Dear colleague,

A plated film that grows outward from scattered catalytic sites is rough even when every part of its surface advances at the same speed, because points far from a site are reached late. I derive here the mean thickness and the rms roughness of such a film as functions of the site density N and the growth radius R. I then show that the roughness of a thick film tends to 1/(2πNR), and invert the result so that you can obtain N from a thickness and a roughness.

Premises and conventions

(a) The substrate is the unbounded plane z = 0, with the plating solution above it. The bare substrate is inert. Deposition starts at catalytic sites, which I treat as points of the plane, and continues on the metal already deposited.

(b) The sites form a homogeneous Poisson process of density N. The number of sites in a region of area A thus takes the value n with probability (NA)ⁿ exp(−NA)/n!, and the numbers in disjoint regions are independent. N counts the sites that do start growth.

(c) All sites start at the same instant, and none appears later.

(d) Growth is isotropic, with the same speed v everywhere on the metal surface: in a time dt the deposit gains every point above the substrate that lies within a distance v dt of the metal or of a site. The speed may vary with time. Metal, once deposited, stays in place.

The growth radius R is the time integral of v from the start. The local height h is measured from the substrate plane and is zero where the substrate is bare. Angle brackets denote an average over arrangements of the sites, taken at a fixed point of the plane. The mean height H and the rms roughness σ are defined by

H = ⟨h⟩,  σ² = ⟨(h − H)²⟩ = ⟨h²⟩ − H².  (1)

Premise (b) singles out no point of the plane, so these averages are the same at every point. The probability of an event at one point is therefore also the expected fraction of the area on which it occurs.

Step 1. The shape of the deposit

Take a solid hemisphere of radius R centred on a site, and add all points above the substrate within a distance δ of it. By the triangle inequality the added points lie within R + δ of the site. Conversely, a point above the substrate at a distance between R and R + δ from the site is within δ of the hemisphere, as one sees by moving along the radius. The result is a hemisphere of radius R + δ. A point is within δ of a union of bodies if and only if it is within δ of one of them, so the argument holds after neighbours have met. By (c) and (d), the deposit is the union of hemispheres of one common radius R, one on each site.

Now fix a point of the plane. A site at lateral distance sᵢ < R fills the vertical line over that point from z = 0 to z = √(R² − sᵢ²). All these intervals begin at the substrate, so their union is a single interval. The film has no voids or overhangs, and H is its volume per unit area of substrate. The longest interval belongs to the nearest site. With s the distance to that site,

h = √(R² − s²) for s < R,  h = 0 for s ≥ R.  (2)

The statistics of the height are thereby reduced to those of the single distance s.

Step 2. The distance to the nearest site

The distance s exceeds a value a when the disc of radius a around the chosen point contains no site. Premise (b) with n = 0 gives

P(s > a) = exp(−πNa²).  (3)

I introduce a length ℓ, a reduced radius x and a reduced squared distance u:

ℓ = 1/√(πN),  x = R/ℓ = R√(πN),  u = s²/ℓ².  (4)

The length ℓ is the radius of a disc that holds one site on average, and x² is the mean number of sites within R of a point. By (3), u has the probability density exp(−u) on u ≥ 0. Repeated integration by parts gives its moments,

⟨uᵏ⟩ = k!.  (5)

Step 3. The distribution of heights

For 0 ≤ z < R, equation (2) says that h ≤ z when s ≥ √(R² − z²). Inserting this distance in (3) gives the fraction of the area whose height does not exceed z:

G(z) = exp[−(R² − z²)/ℓ²].  (6)

At z = 0 this is the bare fraction, exp(−x²), and at z = R it reaches 1. The covered part of the area has the height density

p(z) = dG/dz = (2z/ℓ²) exp[−(R² − z²)/ℓ²],  0 < z < R,  (7)

whose integral is the coverage 1 − exp(−x²). Equation (6) gives you a way to test the premises on a height map: they require ln G, plotted against z², to be a straight line of slope πN that reaches zero at z = R.

Step 4. The mean height

For k > 0, the power hᵏ is the integral of k zᵏ⁻¹ from 0 to h. On averaging, each level z contributes with the probability 1 − G(z) that the surface lies above it, so

⟨hᵏ⟩ = ∫₀ᴿ k zᵏ⁻¹ [1 − G(z)] dz.  (8)

Put k = 1 and substitute z = ℓτ. The first term in the bracket gives R, and the second gives ℓ times Dawson's function,

F(x) = exp(−x²) ∫₀ˣ exp(τ²) dτ.  (9)

The mean height is therefore

H = R − F(x)/√(πN) = ℓ [x − F(x)].  (10)

The summits of the film stand over the sites at the height R, so ℓF(x) is the mean depth of the surface below the summits.

Differentiating the product in (9) gives

F′(x) = 1 − 2xF(x),  F(0) = 0.  (11)

It follows that dH/dR = 2xF(x). This is positive for x > 0, so at a given N each mean height belongs to one radius.

The same derivative can be obtained from the geometry, which checks (10). At height z on a sphere of radius R centred in the substrate plane, the cosine of the angle between the normal and the vertical is z/R. An element of metal surface is thus R/z times as large as its projection. The metal surface per unit area of substrate is, by (7) and (9),

S = ∫₀ᴿ (R/z) p(z) dz = 2xF(x).  (12)

Advancing this surface by dR adds the volume S dR per unit area, in agreement with dH = 2xF dR.

Step 5. The roughness

Put k = 2 in (8). The first term in the bracket gives R². For the second, (7) shows that 2zG(z) = ℓ² dG/dz, so its integral is ℓ²[G(R) − G(0)]. Hence

⟨h²⟩ = ℓ² [x² − 1 + exp(−x²)].  (13)

The square of (10) is ℓ²(x² − 2xF + F²). When it is subtracted from (13), the terms in x² cancel and leave

σ² = V(x)/(πN),  V(x) = 2xF(x) − F(x)² − 1 + exp(−x²).  (14)

Equations (10) and (14) hold for every R under premises (a) to (d). The speed v has entered through R alone, so a change of plating rate that preserves the premises leaves the roughness at a given thickness unchanged. Films with different site densities fall on one curve when σ/ℓ is plotted against H/ℓ.

Step 6. Separate islands

For small x, solving (11) in powers of x gives F = x − 2x³/3 + O(x⁵). Equation (10) then becomes, to leading order,

H ≈ (2/3)ℓx³ = N (2π/3)R³,  (15)

which is the site density times the volume of one hemisphere. The bracket in (13) begins with x⁴/2, while H²/ℓ² is of order x⁶. To leading order, therefore,

σ ≈ ℓx²/√2 = R² √(πN/2).  (16)

At this stage the roughness rises as the film grows.

Step 7. The thick film

For large x the leading terms of (14) cancel, so I work directly with the depth below the summits. Define a length σ∞ and a reduced depth y by

σ∞ = ℓ²/(2R) = 1/(2πNR),  h = R − σ∞ y.  (17)

With w = s²/R² = u/x², equation (2) takes the form y = x² g(w), where

g(w) = 2[1 − √(1 − w)] for w < 1,  g(w) = 2 for w ≥ 1.

The second branch describes the bare substrate. Write g(w) = w + w²/4 + w³r(w), which defines the remainder r. The binomial series shows that r tends to 1/8 as w tends to zero. The function r is also continuous for w > 0 and tends to zero as w grows without limit, so it is bounded. We then have, for all u,

y = u + u²/(4x²) + u³r/x⁴.  (18)

Since r is bounded and all the moments (5) are finite, the last term contributes an amount of order x⁻⁴ to the mean of any positive integer power of y. Using (5) term by term,

⟨y⟩ = ⟨u⟩ + ⟨u²⟩/(4x²) + O(x⁻⁴) = 1 + 1/(2x²) + O(x⁻⁴),

⟨y²⟩ = ⟨u²⟩ + ⟨u³⟩/(2x²) + O(x⁻⁴) = 2 + 3/x² + O(x⁻⁴).

The variance of y is ⟨y²⟩ − ⟨y⟩² = 1 + 2/x² + O(x⁻⁴), and its square root is 1 + 1/x² + O(x⁻⁴). By (17), σ is σ∞ times this square root, and H is R − σ∞⟨y⟩. Thus

σ = [1/(2πNR)] [1 + 1/x² + O(x⁻⁴)],  (19)

R − H = [1/(2πNR)] [1 + 1/(2x²) + O(x⁻⁴)].  (20)

For x much greater than 1 the rms roughness tends to 1/(2πNR), and the leading relative correction is 1/(πNR²).

The first term of (18) shows where this law comes from: it states that the depth is s²/(2R). The distances s were fixed when the sites were laid down, and by (5) the standard deviation of s² is 1/(πN). Further growth leaves this pattern in place and reduces its vertical scale in proportion to the curvature 1/R of the caps.

In the same limit y tends to u, so the depth has an exponential distribution. The third central moment of u is 6 − 3·2 + 2 = 2 and its variance is 1. Since h decreases as y increases, the skewness of the height tends to −2. In this limit the summits lie one σ above the mean, and the fraction of the area lying more than 3σ below the mean is P(u > 4) = exp(−4).

To isolate the part played by premise (b), replace it for this paragraph by a square lattice of period b = 1/√N. The two coordinates of a randomly chosen point, measured from the nearest site, are then independent and uniform between −b/2 and b/2. The square of each has the variance b⁴/80 − b⁴/144 = b⁴/180, so s² has the variance b⁴/90. For R much greater than b the depth is again s²/(2R), and the roughness tends to 1/(2NR√90). At equal N and R, a thick film on Poisson sites is thus rougher than one on the lattice by the factor √90/π = 3.02.

Step 8. The greatest roughness during growth

Define the moments of the reduced height over the covered area, Mₖ = ∫₀ᴿ (z/ℓ)ᵏ p(z) dz. Equations (12), (7), (10) and (13) give, in that order,

M₋₁ = 2F,  M₀ = 1 − exp(−x²),  M₁ = x − F,  M₂ = x² − 1 + exp(−x²).

Differentiation, with the help of (11), gives

dM₁/dx = xM₋₁,  dM₂/dx = 2xM₀.  (21)

Since V = M₂ − M₁², its derivative is 2x(M₀ − M₋₁M₁). The function V is continuous and positive for x > 0, and by (16) and (19) it tends to zero at both ends of the range. It therefore has a greatest value, at which

1 − exp(−x²) = 2F(x) [x − F(x)].  (22)

Solving (22) numerically gives x = 1.39, and a direct numerical maximisation of V returns the same point. There the roughness is 0.459 ℓ, the mean height is 0.932 ℓ, and the coverage is 85.6 %. A change of site density rescales the first two quantities as 1/√N and leaves the coverage at the maximum unchanged.

The plot below shows the reduced roughness σ/ℓ = √V(x) against x on logarithmic axes, a single curve that serves for every site density. It follows the island law (16) at small x and passes through its maximum at x = 1.39. It then falls and approaches from above the thick-film law 1/(2πNR), which in these units is 1/(2x).

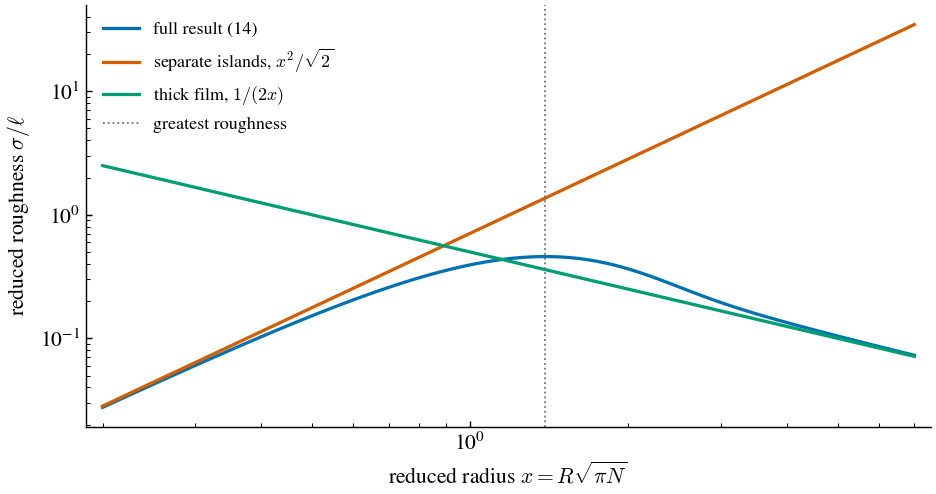

Step 9. From thickness and roughness to site density

The ratio σ/H depends on x alone, because 1 + σ²/H² = M₂/M₁². By (21),

d(M₂/M₁²)/dx = 2x (M₀M₁ − M₋₁M₂)/M₁³.  (23)

The Cauchy–Schwarz inequality, applied with the weight p(z), gives M₀² < M₋₁M₁ and M₁² < M₀M₂. Both inequalities are strict because p is spread over a range of heights. Multiplying them and dividing by M₀M₁ gives M₀M₁ < M₋₁M₂, so the derivative (23) is negative.

The ratio σ/H thus decreases strictly with x. It diverges at small x by (15) and (16), and it tends to zero at large x by (19) and (20). Each pair of positive values H and σ therefore belongs to one x and one N, which you find from

√V(x)/[x − F(x)] = σ/H,  N = [x − F(x)]²/(πH²).  (24)

The second of these relations also shows that raising N at fixed H raises x, since x − F increases with x. At a fixed mean thickness, a higher site density consequently gives a smoother film, whether the islands have merged or not.

For a thick film the inversion can be written out. Because σ∞/R = 1/(2x²), equation (20) gives H/R = 1 − 1/(2x²) + O(x⁻⁴). Multiplying by (19) gives 2πNHσ = 1 + 1/(2x²) + O(x⁻⁴), while dividing (19) by H gives σ/H = 1/(2x²) + O(x⁻⁴). Eliminating 1/(2x²) between the two, we obtain

N ≈ (1 + σ/H)/(2πHσ),  (25)

with a relative error of order x⁻⁴.

Step 10. A finite field of view

Suppose that you record the true heights over a field of area A and take the mean square deviation Q about that field's own mean height. By (2), the height at a point is determined by the sites within a distance R of it. Two points more than 2R apart have disjoint discs, so by (b) their heights are independent. For closer points the covariance is at most σ², by the Cauchy–Schwarz inequality. The variance of the field mean is the covariance averaged over all pairs of points in the field, and is therefore at most σ² · 4πR²/A.

Now Q equals the field average of (h − H)² minus the squared difference between the field mean and H. Averaging this identity over arrangements of the sites gives

σ² (1 − 4πR²/A) ≤ ⟨Q⟩ ≤ σ².  (26)

On a field with A much greater than 4πR², the expected value of Q thus approaches the σ² of (14).

Numerical illustration

Take a cobalt alloy film of mean thickness H = 30 nm, plated on an oxide that carries N = 10¹² catalytic sites per cm². I treat it as a model system obeying premises (a) to (d). No property of the alloy or the oxide enters, and the numbers that follow are the model's.

The length scale is ℓ = 5.64 nm, so H/ℓ = 5.317. Solving (10) gives x = 5.411, with F(x) = 0.0941. The growth radius is R = 30.53 nm, and the summits stand 0.531 nm above the mean height. The bare fraction of the oxide, exp(−x²), is 1.9 × 10⁻¹³.

Equation (14) gives V = 0.00919 and an rms roughness

σ = 0.541 nm.

The limiting law 1/(2πNR) gives 0.521 nm, which is lower by 3.6 %. Including the term 1/x² of (19) raises this to 0.539 nm. By (6), the fraction of the area lying more than 3σ below the mean is 1.86 %, against 1.83 % for the limiting exponential distribution. On a square field of side 1000 nm, the bound (26) puts the expected value of Q within 1.2 % of σ².

On the way to this thickness the film passed through its greatest roughness, 2.59 nm, at a mean height of 5.26 nm. The subsequent growth has reduced the roughness by a factor of 4.8.

If you start from H and the σ just found, the leading estimate 1/(2πHσ) returns 9.81 × 10¹¹ sites per cm², and (25) returns 9.99 × 10¹¹ sites per cm². To bring the roughness down to 0.3 nm at the same mean thickness, (24) requires x = 7.18, so the activation step has to supply 1.79 × 10¹² sites per cm², which is 1.79 times the starting density.

Yours sincerely